# Titanium silicide from five X-ray counts: composition, Ti line yield and film mass

## What I have and what I want

I have a thick slab of titanium silicide, and a thin film of the same composition on a silicon wafer. A monochromatic beam excites the K lines of both elements. The Ti line in turn excites silicon, so the Si signal of the slab contains secondary fluorescence. I want three numbers:

- the Ti mass fraction $w$;
- the yield $Y$, the number of Ti line photons emitted per beam photon absorbed by titanium;
- the mass per area $M=\rho t$ of the film, with density $\rho$ and thickness $t$.

The counts below are made for this exercise and rounded to the nearest ten. Each is taken with the same number of incident photons and the same detector.

| Count | Sample and line | Value |
|---|---|---|
| $N_{T0}$ | thick pure Ti, Ti line | 400170 |
| $N_T$ | thick silicide, Ti line | 192140 |
| $N_{S0}$ | thick pure Si, Si line | 250320 |
| $N_S$ | thick silicide, Si line | 69270 |
| $N_F$ | silicide film, Ti line | 10480 |

The angles are measured from the surface: the beam enters at $\psi_1=$ 60° and the detected photons leave at $\psi_2=$ 40°. I write $s_1=\sin\psi_1$ and $s_2=\sin\psi_2$.

## Premises of the model

I treat the K lines of each element as one line at one energy. The beam excites both K shells. The Ti line excites the Si K shell, and this is the one secondary process I admit. Neither line excites the Ti K shell. I leave out scattering, so attenuation and photoabsorption have the same coefficient. The samples are flat, homogeneous and laterally unbounded, and the thick ones are semi-infinite. The silicide contains Ti and Si alone, with mass fractions $w$ and $1-w$.

The mass attenuation coefficients, in cm²/g, are assumed parameters of the model:

| Photon | in Ti | in Si |
|---|---|---|
| beam | $\mu_0^T=$ 430 | $\mu_0^S=$ 150 |
| Ti line | $\mu_T^T=$ 150 | $\mu_T^S=$ 320 |
| Si line | $\mu_S^T=$ 1400 | $\mu_S^S=$ 350 |

The lower index names the photon and the upper one the absorber. For the silicide I use the mixture rule $\mu_k(w)=w\mu_k^T+(1-w)\mu_k^S$.

## Forward model, primary part

I measure depth as mass per area, $\zeta=\rho z$. A beam photon reaches depth $\zeta$ with probability $e^{-\mu_0\zeta/s_1}$ and crosses a path $d\zeta/s_1$ in the layer $d\zeta$. Element $i$, with mass fraction $C_i$ and photoabsorption coefficient $\tau_i$, absorbs it there with probability $C_i\tau_i\,d\zeta/s_1$. A fraction $J_i$ of these absorptions occurs in the K shell, a fraction $\omega_i$ of the K holes decays by X-ray emission, and a share $p_i$ of that emission lies in the line. With my lumped lines $p_i=1$. The line photon escapes towards the detector with probability $e^{-\mu_i\zeta/s_2}$. Integration over depth gives

$$I_i^{\rm prim}\propto C_i\tau_iJ_i\omega_ip_i\,\frac{1-e^{-\chi_i\rho t}}{\chi_i s_1},\qquad \chi_i=\frac{\mu_0}{s_1}+\frac{\mu_i}{s_2}.$$

The remaining factor, incident photons times detector response, is the same for one line on all samples.

Since $\mu_0$ and $\mu_i$ are linear in $w$, so is $\chi_i$. I collect the pure-element values:

$$\alpha_e=\frac{\mu_0^e}{s_1}+\frac{\mu_T^e}{s_2},\qquad \beta_e=\frac{\mu_0^e}{s_1}+\frac{\mu_S^e}{s_2},\qquad e=T,S,$$

$$\chi_T=w\alpha_T+(1-w)\alpha_S,\qquad \chi_S=w\beta_T+(1-w)\beta_S.$$

## Forward model, secondary part

I need the Si line photons that the Ti line causes in the thick slab. Let

$$a=\frac{\mu_0(w)}{s_1},\qquad b=\frac{\mu_S(w)}{s_2},\qquad m=\mu_T(w).$$

Per incident photon, the layer $d\zeta$ emits $w\mu_0^TY e^{-a\zeta}d\zeta/s_1$ Ti line photons, with $Y=J_T\omega_Tp_T$. The emission is isotropic. Let $c$ be the magnitude of the cosine between the photon's direction and the surface normal. A photon goes into the hemisphere that contains the target layer with $c$ in $dc$ with probability $dc/2$. Its path in the layer $d\zeta'$ is $d\zeta'/c$, so silicon there absorbs it with probability

$$\frac{(1-w)\mu_T^S}{2}\,d\zeta'\int_0^1\frac{dc}{c}\,e^{-m|\zeta-\zeta'|/c}.$$

The Si line photon then escapes with $e^{-b\zeta'}$. For the part $\zeta'>\zeta$ I set $\zeta'=\zeta+u$:

$$\int_0^\infty e^{-(a+b)\zeta}d\zeta\int_0^1\frac{dc}{c}\int_0^\infty e^{-(b+m/c)u}du=\frac{1}{a+b}\int_0^1\frac{dc}{m+bc}=\frac{1}{a+b}\,\frac{\ln(1+b/m)}{b}.$$

The part $\zeta'<\zeta$ is the same with $a$ and $b$ exchanged in the last factor. I define

$$\Lambda(u)=\frac{\ln(1+u/m)}{u},\qquad L=\Lambda(a)+\Lambda(b).$$

The primary signal has the depth factor $1/(a+b)$ as well, and silicon's fraction $1-w$ cancels in the ratio. I take $J_S$ to be equal at the beam energy and at the Ti line energy, so that it cancels too. The enhancement is

$$\varepsilon=\frac{I_S^{\rm sec}}{I_S^{\rm prim}}=wY\,G(w),\qquad G=\frac{\mu_0^T\mu_T^S}{2\mu_0^S}\,L.$$

Written out, the bracket is

$$L=\frac{s_1}{\mu_0}\ln\!\left(1+\frac{\mu_0}{\mu_Ts_1}\right)+\frac{s_2}{\mu_S}\ln\!\left(1+\frac{\mu_S}{\mu_Ts_2}\right).$$

## Step 1: composition from the Ti line

The Ti line has no secondary part. Its ratio to the pure standard is therefore

$$r_T=\frac{N_T}{N_{T0}}=\frac{w\alpha_T}{w\alpha_T+(1-w)\alpha_S}.$$

Dividing $r_T$ by $1-r_T$ separates the unknown:

$$\frac{w}{1-w}=\frac{\alpha_S}{\alpha_T}\,\frac{r_T}{1-r_T}.$$

The left side rises monotonically with $w$ between 0 and 1, so one ratio fixes one composition. My data give $r_T=$ 0.4801 and

$w=$ 0.4592.

With the atomic masses 47.867 amu for Ti and 28.0855 amu for Si, the number of Si atoms per Ti atom is $\frac{1-w}{w}\frac{m_{\rm Ti}}{m_{\rm Si}}=$ 2.01.

## Step 2: does the Si line need the secondary term?

I first pretend that it doesn't. The ratio to pure silicon would then be

$$P(w)=\frac{(1-w)\beta_S}{\chi_S(w)}.$$

The measured ratio is $r_S=N_S/N_{S0}=$ 0.2767. Solving $P(w')=r_S$ gives

$$w'=\frac{\beta_S(1-r_S)}{\beta_S(1-r_S)+\beta_Tr_S},$$

which is 0.4122. This is lower than the Ti result by 0.047. The two values come from separate counts, and the error formulas below give 0.0020 as the standard deviation of their difference. The gap exceeds ten standard deviations, so the purely primary model contradicts my data. The sign fits: extra Si photons look like extra silicon, and hence like less titanium.

## Step 3: yield from the excess Si signal

Pure silicon has no Ti line to enhance it. The slab ratio is therefore $r_S=P(w)(1+\varepsilon)$, and

$$\varepsilon=\frac{r_S}{P(w)}-1,\qquad Y=\frac{\varepsilon}{wG(w)}.$$

At the composition of step 1, the primary ratio is $P=$ 0.2401 and the enhancement is $\varepsilon=$ 0.152. The geometry and absorption factor is $G=$ 1.86. The yield follows as

$Y=$ 0.178.

It lies between 0 and 1, as a number of photons in one line per absorbed photon must here, since one absorption makes at most one K hole.

As a check I put $w$ and $Y$ back into the forward model, but with the integrals over the depth difference $u$ done numerically instead of through the logarithms. This returns $r_S=$ 0.2767, which is the measured ratio.

How does the secondary term change the composition that the Si line seems to show? The plot gives the Si line ratio of the thick slab against $w$, with and without this term, for the assumed coefficients, $\psi_1=$ 60°, $\psi_2=$ 40° and a fixed yield $Y=$ 0.178. The measured ratio meets the primary curve at $w'=$ 0.4122, while the full curve, whose yield I fitted at the Ti line composition, meets it at $w=$ 0.4592.

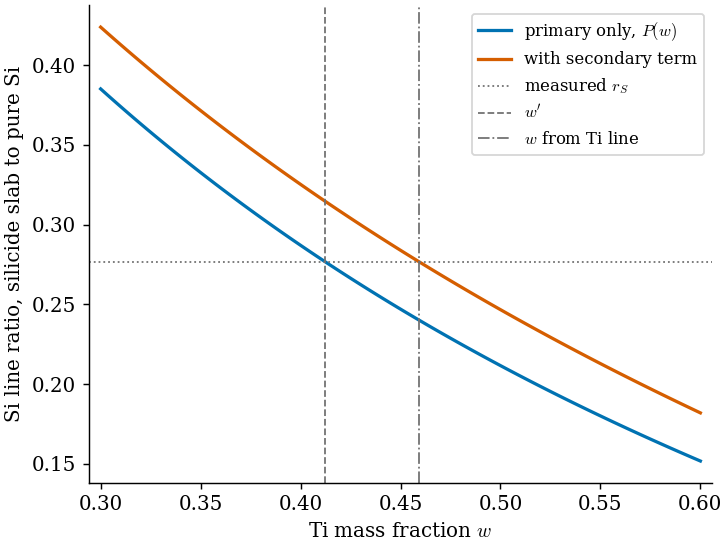

## Step 4: film mass from the Ti line

For the film I use the Ti line. The wafer contains no Ti, and by the premises its Si line cannot excite the Ti K shell. 

The ratio of film to slab is

$$f=\frac{N_F}{N_T}=1-e^{-\chi_TM},\qquad M=-\frac{\ln(1-f)}{\chi_T(w)}.$$

With $f=$ 0.0545 I get

$M=$ 8.03 × 10⁻⁵ g/cm².

An assumed film density of 4 g/cm³ turns this into a thickness of 201 nm.

## How the counting errors carry through

I take the five counts as independent Poisson variables without background, and the incident dose and the assumed coefficients as free of error. A count $N$ then has the relative variance $1/N$, estimated from its observed value. Rounding shifts a count by at most 5, which is less than a tenth of the standard deviation of the smallest count. I leave it out and propagate to first order.

**Composition.** Differentiating the logarithm of the equation for $w/(1-w)$ gives

$$\frac{dw}{w(1-w)}=\frac{d\ln r_T}{1-r_T},$$

or

$$dw=\kappa\,d\ln r_T,\qquad \kappa=\frac{w(1-w)}{1-r_T}.$$

With $v_T=1/N_T+1/N_{T0}$ the standard deviation is $\sigma_w=\kappa\sqrt{v_T}=$ 0.0013. The atomic ratio has the relative error $\sqrt{v_T}/(1-r_T)$, so it is 2.01 ± 0.011. A disilicide, with ratio 2, lies within one standard deviation.

For $w'$ the same steps give $\sigma_{w'}=\frac{w'(1-w')}{1-r_S}\sqrt{v_S}$, with $v_S=1/N_S+1/N_{S0}$. The variance of $w-w'$ used in step 2 is $\sigma_w^2+\sigma_{w'}^2$.

**Yield.** From $1+\varepsilon=r_S/P$ I have $d\varepsilon=(1+\varepsilon)(d\ln r_S-d\ln P)$. The composition enters through

$$\frac{P'}{P}=-\frac{1}{1-w}-\frac{\beta_T-\beta_S}{\chi_S}=-\frac{\beta_T}{(1-w)\chi_S}.$$

Together with $\ln Y=\ln\varepsilon-\ln w-\ln G$ this yields

$$d\ln Y=A\,d\ln r_S+H\,dw,$$

$$A=\frac{1+\varepsilon}{\varepsilon},\qquad H=\frac{A\,\beta_T}{(1-w)\chi_S}-\frac1w-\frac{L'}{L}.$$

The last derivative needs the slopes $a'=(\mu_0^T-\mu_0^S)/s_1$, $b'=(\mu_S^T-\mu_S^S)/s_2$ and $m'=\mu_T^T-\mu_T^S$:

$$L'=\sum_{u=a,b}\left\{\frac{u'}{u}\left[\frac{1}{u+m}-\Lambda(u)\right]-\frac{m'}{m(u+m)}\right\}.$$

The Ti counts and the Si counts are independent, hence

$$\left(\frac{\sigma_Y}{Y}\right)^2=A^2v_S+H^2\kappa^2v_T.$$

The amplification factors are $A=$ 7.56 for $r_S$ and $H\kappa=$ 10.0 for $r_T$. The Si pair contributes 3.2 % and the Ti pair 2.8 %, together 4.3 %. The Ti ratio is amplified more strongly than the Si ratio, although $Y$ is read from the Si excess: a wrong composition shifts the primary signal that I subtract.

**Film mass.** Here the slab count $N_T$ enters twice, once in $f$ and once in $w$. I therefore go back to the counts themselves. With

$$B=\frac{f}{-(1-f)\ln(1-f)},\qquad D=\frac{\kappa(\alpha_T-\alpha_S)}{\chi_T},$$

the differential is

$$d\ln M=B\,\frac{dN_F}{N_F}-(B+D)\frac{dN_T}{N_T}+D\,\frac{dN_{T0}}{N_{T0}}.$$

Its variance is

$$\left(\frac{\sigma_M}{M}\right)^2=\frac{B^2}{N_F}+\frac{(B+D)^2}{N_T}+\frac{D^2}{N_{T0}},$$

so the relative error is 1.0 %. The film count alone contributes 1.0 %.

**Correlations.** The shared Ti counts tie the three results together. For $w$ and $Y$ the correlation coefficient is

$$\rho_{wY}=\frac{H\sigma_w}{\sigma_Y/Y},$$

which is 0.65. For $w$ and $M$ the covariance of $w$ with $\ln M$ is $-\kappa[(B+D)/N_T+D/N_{T0}]$, which gives $\rho_{wM}=$ −0.20. The Si counts do not enter $M$, so $Y$ and $M$ are linked through $w$ alone and $\rho_{YM}=\rho_{wY}\rho_{wM}=$ −0.13.

## A common error in the coefficients

Counting statistics do not cover the assumed coefficients. One case can be settled at once. Let all six be multiplied by the same factor $k$. The ratios $\alpha_S/\alpha_T$ and $P$ do not change, and $L$ is divided by $k$ while its prefactor in $G$ is multiplied by $k$. Hence $w$ and $Y$ stay as they are, and $M$ is divided by $k$. A common scale error in the coefficients passes in full into the film mass and not at all into the other two results.

## Result

| Parameter | Value | Standard deviation from counting |
|---|---|---|
| $w$ | 0.4592 | 0.0013 |
| $Y$ | 0.178 | 0.0076 |
| $M$ in g/cm² | 8.03 × 10⁻⁵ | 8.3 × 10⁻⁷ |

All three hold for the model with its assumed coefficients. Every term in the variances is inversely proportional to a count. Four times the incident dose on all samples would therefore halve all three standard deviations and leave the correlations unchanged.